\section*{Problem 1. The Fourier components of a periodic potential}

\textbf{Lecturer.} Take one electron of mass $m$, without spin, in a real, smooth, local potential with $V(r+R)=V(r)$ for every lattice vector $R$. The letters $r,R,k,q,G,\tau$ stand for vectors, a dot is the scalar product, and $q^2$ is the squared length. The crystal is a box of $N=N_1N_2N_3$ primitive cells of volume $\Omega$, with $N_i$ cells along the primitive vector $a_i$ and periodic boundary conditions on the box. Which plane waves can occur in $V$, and with which coefficients?

\textbf{Student.} The box admits every $q$ with $\exp(iq\cdot N_ia_i)=1$. Why should the potential not use all of them?

\textbf{Solution. Lecturer.} Start with all of them, $V(r)=\sum_q V_q e^{iq\cdot r}$, and shift by $R$. Each term gains a factor $e^{iq\cdot R}$. Plane waves of different $q$ are orthogonal over the box, so the shifted series equals the old one term by term:
\begin{equation}
V_q\left(e^{iq\cdot R}-1\right)=0 \quad\text{for every } R .
\end{equation}
A nonzero $V_q$ therefore needs $e^{iq\cdot R}=1$ for every $R$. That condition defines the reciprocal lattice vectors $G$. Hence
\begin{equation}
V(r)=\sum_G V_G\,e^{iG\cdot r},\qquad
V_G=\frac1\Omega\int_{\rm cell}V(r)\,e^{-iG\cdot r}\,d^3r .
\end{equation}
Because $V$ is real, $V_{-G}=V_G^*$.

\textbf{Student.} Suppose I move the whole potential by a vector $d$. Do the coefficients survive?

\textbf{Lecturer.} Their moduli do. Substituting $r-d$ for $r$ in the series turns $V_G$ into $V_Ge^{-iG\cdot d}$. A displacement costs a phase, and the next problem uses that phase for each atom.

\section*{Problem 2. From atoms to coefficients}

\textbf{Lecturer.} Let the potential be a sum of atomic ones, with atom $j$ at $\tau_j$ in each cell:
\begin{equation}
V(r)=\sum_R\sum_j v_j(r-R-\tau_j).
\end{equation}
Each $v_j$ is absolutely integrable over space, and the box is taken large enough for the sum over $R$ to run over the whole lattice. Find $V_G$, then find which coefficients an fcc crystal with one atom per primitive cell can have.

\textbf{Student.} An atomic potential reaches into neighbouring cells. Does an integral over one cell not cut off its tails?

\textbf{Solution. Lecturer.} The neighbours' tails replace what is cut off. Integrating over one cell and summing over all $R$ covers space once, and $e^{-iG\cdot R}=1$ keeps the phase the same in each piece. With $r=r'+R+\tau_j$ this gives
\begin{equation}
V_G=\sum_j v_j(G)\,e^{-iG\cdot\tau_j},\qquad
v_j(G)=\frac1\Omega\int_{\rm space}v_j(r')\,e^{-iG\cdot r'}\,d^3r' .
\end{equation}
The factor $1/\Omega$ belongs to the definition of $v_j(G)$, so $v_j(G)$ is an energy.

\textbf{Student.} For fcc I would draw the cube of edge $a$. Its vectors are $(2\pi/a)(h,k,l)$ with any integers. Why does the list not start with $V_{100}$?

\textbf{Lecturer.} Your cube holds four equal atoms, at $0$, $(a/2)(1,1,0)$, $(a/2)(1,0,1)$ and $(a/2)(0,1,1)$. Their phases add up to
\begin{equation}
S=1+e^{-i\pi(h+k)}+e^{-i\pi(h+l)}+e^{-i\pi(k+l)}
=\left[1+(-1)^{h+k}\right]\left[1+(-1)^{h+l}\right].
\end{equation}
If $h,k,l$ are all even or all odd, $S=4$. Otherwise at least one bracket is zero and $S=0$. So $V_{100}$ and $V_{110}$ vanish, and the shortest nonzero vectors left are of type $(1,1,1)$, with squared length three in units of $(2\pi/a)^2$, and then $(2,0,0)$, with squared length four.

\textbf{Student.} And the factor of four? The primitive cell has one atom.

\textbf{Lecturer.} The cube has four times the volume, so $v(G)$ defined with the cube's volume is a quarter as large. Four times a quarter gives the same $V_G$. If the atomic potential is spherical and centred at the origin, $v(G)$ is real and depends on the length of $G$. Then one number $V_{111}$ serves all eight vectors $(\pm1,\pm1,\pm1)$, and one number $V_{200}$ serves the six of type $(2,0,0)$.

\section*{Problem 3. The central equation}

\textbf{Lecturer.} Insert the series for $V$ and
\begin{equation}
\psi(r)=\sum_q c_q\,e^{iq\cdot r}
\end{equation}
into the Schr\"odinger equation. The sum runs over every $q$ the box admits, and the series may be differentiated and multiplied term by term. What equation do the $c_q$ obey?

\textbf{Student.} Should I not put in Bloch's form from the start?

\textbf{Lecturer.} That would assume what we want to prove. The expansion above uses the boundary conditions and nothing about the lattice.

\textbf{Solution.} The kinetic energy multiplies each wave by a number, and the potential shifts its wave vector:
\begin{equation}
\sum_q\left(\frac{\hbar^2q^2}{2m}-E\right)c_qe^{iq\cdot r}
+\sum_q\sum_{G''}V_{G''}c_q\,e^{i(q+G'')\cdot r}=0 .
\end{equation}
Multiply by $e^{-ip\cdot r}$ and average over the box. In the first sum $q=p$ survives, in the second $q=p-G''$:
\begin{equation}
\left(\frac{\hbar^2p^2}{2m}-E\right)c_p+\sum_{G''}V_{G''}\,c_{p-G''}=0 .
\end{equation}
Now write $p=k+G$ and rename $G'=G-G''$. This is the central equation:
\begin{equation}
\left[\frac{\hbar^2(k+G)^2}{2m}-E\right]c_{k+G}+\sum_{G'}V_{G-G'}\,c_{k+G'}=0 .
\end{equation}

\textbf{Student.} Does it matter whether I write $V_{G-G'}$ or $V_{G'-G}$? The matrix is Hermitian in either case.

\textbf{Lecturer.} It matters for the coefficients. The potential takes the wave $k+G'$ to the wave $k+G$, so it has to supply $G-G'$. Since $V_{G'-G}=V_{G-G'}^*$, your swap replaces the matrix by its complex conjugate. The energies stay, because they are real, but the eigenvectors are conjugated. That is the solution for the potential $V(-r)$. When all $V_G$ are real, the two matrices coincide.

\textbf{Student.} And the term $G'=G$?

\textbf{Lecturer.} It contributes $V_0c_{k+G}$, the mean potential. It moves all energies equally, so we may set $V_0=0$ by choosing the zero of energy there.

\section*{Problem 4. Blocks, and the proof of Bloch's theorem}

\textbf{Lecturer.} Count the independent sets of equations and show that the eigenfunctions can be chosen in the form $e^{ik\cdot r}u(r)$ with $u$ periodic on the lattice.

\textbf{Solution.} With primitive reciprocal vectors $b_i$, defined by $a_i\cdot b_j=2\pi\delta_{ij}$, the admitted wave vectors are $q=\sum_i(n_i/N_i)b_i$ with integers $n_i$. Two of them are coupled, directly or through others, only if they differ by some $G$, because every term of the central equation has wave vectors $k+G'$. Changing $n_i$ by $N_i$ adds $b_i$, so there are $N_1N_2N_3=N$ classes. Pick one representative $k$ per class in the first Brillouin zone, counting equivalent boundary points once. The problem splits into $N$ blocks, one for each $k$.

\textbf{Student.} Splitting equations is algebra. Where is the theorem?

\textbf{Lecturer.} Take any eigenfunction $\psi$ of energy $E$ and sort its terms by block, $\psi=\sum_k\psi_k$, where
\begin{equation}
\psi_k(r)=e^{ik\cdot r}u_k(r),\qquad u_k(r)=\sum_G c_{k+G}\,e^{iG\cdot r}.
\end{equation}
The coefficients in each block satisfy that block's equations with the same $E$. So each nonzero $\psi_k$ is itself an eigenfunction of energy $E$. Since $e^{iG\cdot R}=1$, we have $u_k(r+R)=u_k(r)$ and
\begin{equation}
\psi_k(r+R)=e^{ik\cdot R}\,\psi_k(r).
\end{equation}
Every eigenfunction is thus a sum of at most $N$ Bloch functions of its own energy. The Bloch functions span each eigenspace, and that is Bloch's theorem.

\textbf{Student.} Then every eigenfunction is a Bloch function?

\textbf{Lecturer.} No, each eigenspace has a basis of them. For real $V$ the conjugate $\psi_k^*$ is an eigenfunction of the same energy, and it belongs to $-k$. If $2k$ is not a reciprocal lattice vector, $\psi_k+\psi_k^*$ mixes two blocks. It solves the Schr\"odinger equation, yet it is not multiplied by a single phase under all translations.

\textbf{Student.} What if I label a block by $k+G_0$ instead of $k$?

\textbf{Lecturer.} You list the same waves in another order. Energies and functions are unchanged, so the set of energies is periodic in $k$ with the reciprocal lattice.

\section*{Problem 5. Two waves: the points L and X}

\textbf{Lecturer.} Now the aluminium setting: an fcc crystal with one atom per primitive cell. We use a model with assumed lattice constant $a=$ 4.0 \AA{} and assumed coefficients $V_{111}=$ 0.2 eV and $V_{200}=$ 0.8 eV. All other $V_G$ are set to zero. The energies that follow belong to this model. Its natural unit is
\begin{equation}
\kappa=\frac{\hbar^2}{2m}\left(\frac{2\pi}{a}\right)^2 ,
\end{equation}
which equals 9.40 eV. Wave vectors are given in units of $2\pi/a$ from here on. Find the levels at L, $k=(\frac12,\frac12,\frac12)$, and X, $k=(1,0,0)$, keeping the waves of lowest kinetic energy.

\textbf{Student.} Why may I keep so few rows of an infinite block?

\textbf{Lecturer.} For now it is a stated truncation. We will enlarge the block in the last problem and see what moves.

\textbf{Solution.} At L the lowest kinetic energy is $\frac34\kappa$, shared by $k$ and $k-(1,1,1)=-k$. At X it is $\kappa$, shared by $k$ and $k-(2,0,0)=-k$. In both cases the central equation shrinks to
\begin{equation}
\begin{pmatrix}\varepsilon-E&V_G\\V_G&\varepsilon-E\end{pmatrix}
\begin{pmatrix}c_k\\c_{-k}\end{pmatrix}=0,
\qquad E=\varepsilon\pm V_G ,
\end{equation}
with $V_G=V_{111}$ at L and $V_{200}$ at X. The levels at L are 6.851 eV and 7.251 eV, a splitting of 0.400 eV. At X they are 8.601 eV and 10.201 eV, a splitting of 1.60 eV.

\textbf{Student.} Which combination lies lower?

\textbf{Lecturer.} Put $E=\varepsilon-V_G$ into the first row: $c_k=-c_{-k}$. With $k=G/2$ the density is proportional to $\sin^2(G\cdot r/2)$, which vanishes at the atomic sites. That follows from $V_G>0$. A negative coefficient would exchange the two states.

\section*{Problem 6. Four waves: the point W}

\textbf{Lecturer.} Repeat this at W, $k=(1,\frac12,0)$.

\textbf{Student.} W lies on the plane that bisects $(2,0,0)$. Can I reuse the two-wave answer with $V_{200}$?

\textbf{Solution. Lecturer.} First list the waves. Adding an all-even $G$ leaves the first component odd, and adding an all-odd $G$ leaves the third component odd. Either way the squared length is at least $1+\frac14=\frac54$, and four waves reach that value:
\begin{equation}
(1,\tfrac12,0),\quad(-1,\tfrac12,0),\quad(0,-\tfrac12,1),\quad(0,-\tfrac12,-1).
\end{equation}
Your pair is degenerate with a second pair, and $V_{111}$ couples them. Dropping the second pair would discard a coupling between equal energies. The differences within a pair are of type $(2,0,0)$, those between the pairs of type $(1,1,1)$. With $\varepsilon_W=\frac54\kappa$ the block is
\begin{equation}
H_4=\begin{pmatrix}
\varepsilon_W&V_{200}&V_{111}&V_{111}\\
V_{200}&\varepsilon_W&V_{111}&V_{111}\\
V_{111}&V_{111}&\varepsilon_W&V_{200}\\
V_{111}&V_{111}&V_{200}&\varepsilon_W
\end{pmatrix}.
\end{equation}

\textbf{Student.} A quartic equation, then?

\textbf{Lecturer.} Symmetry saves you from it. In each pair form a difference and a sum. The difference $(1,-1,0,0)/\sqrt2$ has energy $\varepsilon_W-V_{200}$, and its coupling to the other pair cancels. The same holds for $(0,0,1,-1)/\sqrt2$. The two normalised sums each have energy $\varepsilon_W+V_{200}$ and are coupled by $2V_{111}$. Therefore
\begin{equation}
E=\varepsilon_W-V_{200}\ \text{(twice)},\qquad
E=\varepsilon_W+V_{200}\pm2V_{111}.
\end{equation}
The four energies add up to $4\varepsilon_W$, as the trace of $H_4$ demands.

\textbf{Student.} And in numbers?

\textbf{Lecturer.} The model has $\varepsilon_W=$ 11.751 eV. The double level lies at 10.951 eV, the single ones at 12.151 eV and 12.951 eV. The last two are 0.800 eV apart. Your two-wave answer contains no trace of that splitting, since it comes from $V_{111}$.

The energies of the four-wave block are plotted along $k=(1,k_y,0)$, with W at $k_y=\frac12$, for fixed $a=$ 4.0 \AA{}, $V_{111}=$ 0.2 eV and $V_{200}=$ 0.8 eV. The differences formed in the pairs $(\pm1,k_y,0)$ and $(0,k_y-1,\pm1)$, labelled 1 and 2, cross at W. The two levels from the coupled sums avoid each other and come closest there, at the separation $4V_{111}$.

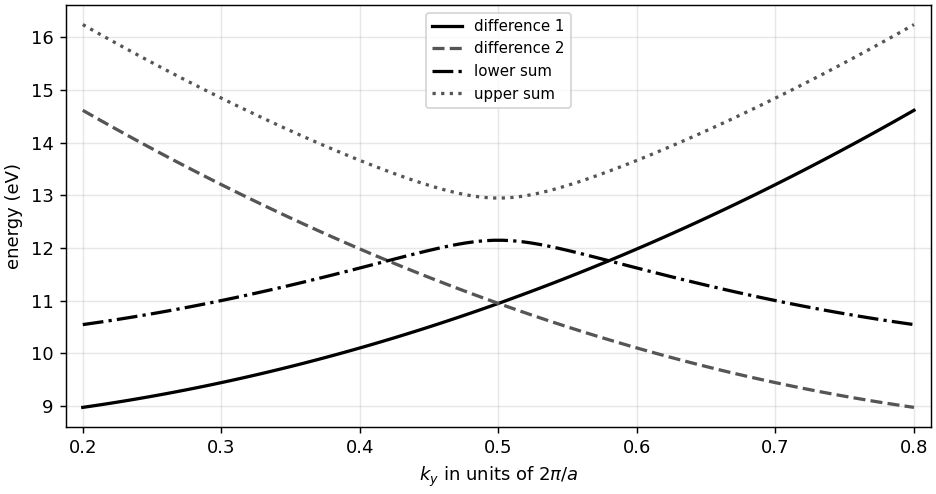

\section*{Problem 7. Testing the truncation at W}

\textbf{Student.} You still owe me the discarded rows.

\textbf{Lecturer.} Add the next shell of waves and find the new positions of the four levels.

\textbf{Solution.} The next squared length at W exceeds $\frac54$ by two, again with four waves:
\begin{equation}
(1,-\tfrac32,0),\quad(-1,-\tfrac32,0),\quad(0,\tfrac32,1),\quad(0,\tfrac32,-1).
\end{equation}
Their kinetic energy exceeds $\varepsilon_W$ by $2\kappa$. Differences of type $(2,0,0)$ or $(1,1,1)$ give matrix elements as before. All other differences between distinct waves give zero in this model.

\textbf{Student.} That makes an eight by eight matrix.

\textbf{Lecturer.} The same sums and differences reduce it to four two by two blocks. Each old level $E_0$ meets one new combination, at an energy $D$ above it, through a coupling $t$:
\begin{equation}
\begin{array}{lll}
E_0=\varepsilon_W-V_{200}\ \text{(twice)}: & D=2\kappa, & t=V_{200},\\
E_0=\varepsilon_W+V_{200}\pm2V_{111}: & D=2\kappa\mp2V_{111}, & t=V_{200}\pm2V_{111}.
\end{array}
\end{equation}
The lower root of each block is
\begin{equation}
E=E_0-s,\qquad s=\sqrt{\frac{D^2}4+t^2}-\frac D2 .
\end{equation}
Since $s>0$ for $t\ne0$, all four levels move down. The double level drops by 34.0 meV, the lower single level by 8.33 meV and the upper one by 77.9 meV. The new energies are 10.917 eV (twice), 12.143 eV and 12.873 eV.

\textbf{Student.} Could the next shell push them back up?

\textbf{Lecturer.} No. By the min--max theorem the $n$-th lowest level of a truncated Hermitian block cannot rise when waves are added. The eight-wave energies are therefore upper bounds on the four lowest levels of the full block at W for this model. The order is the same as with four waves, and each shift is smaller than $V_{111}$, the smaller of the two coefficients.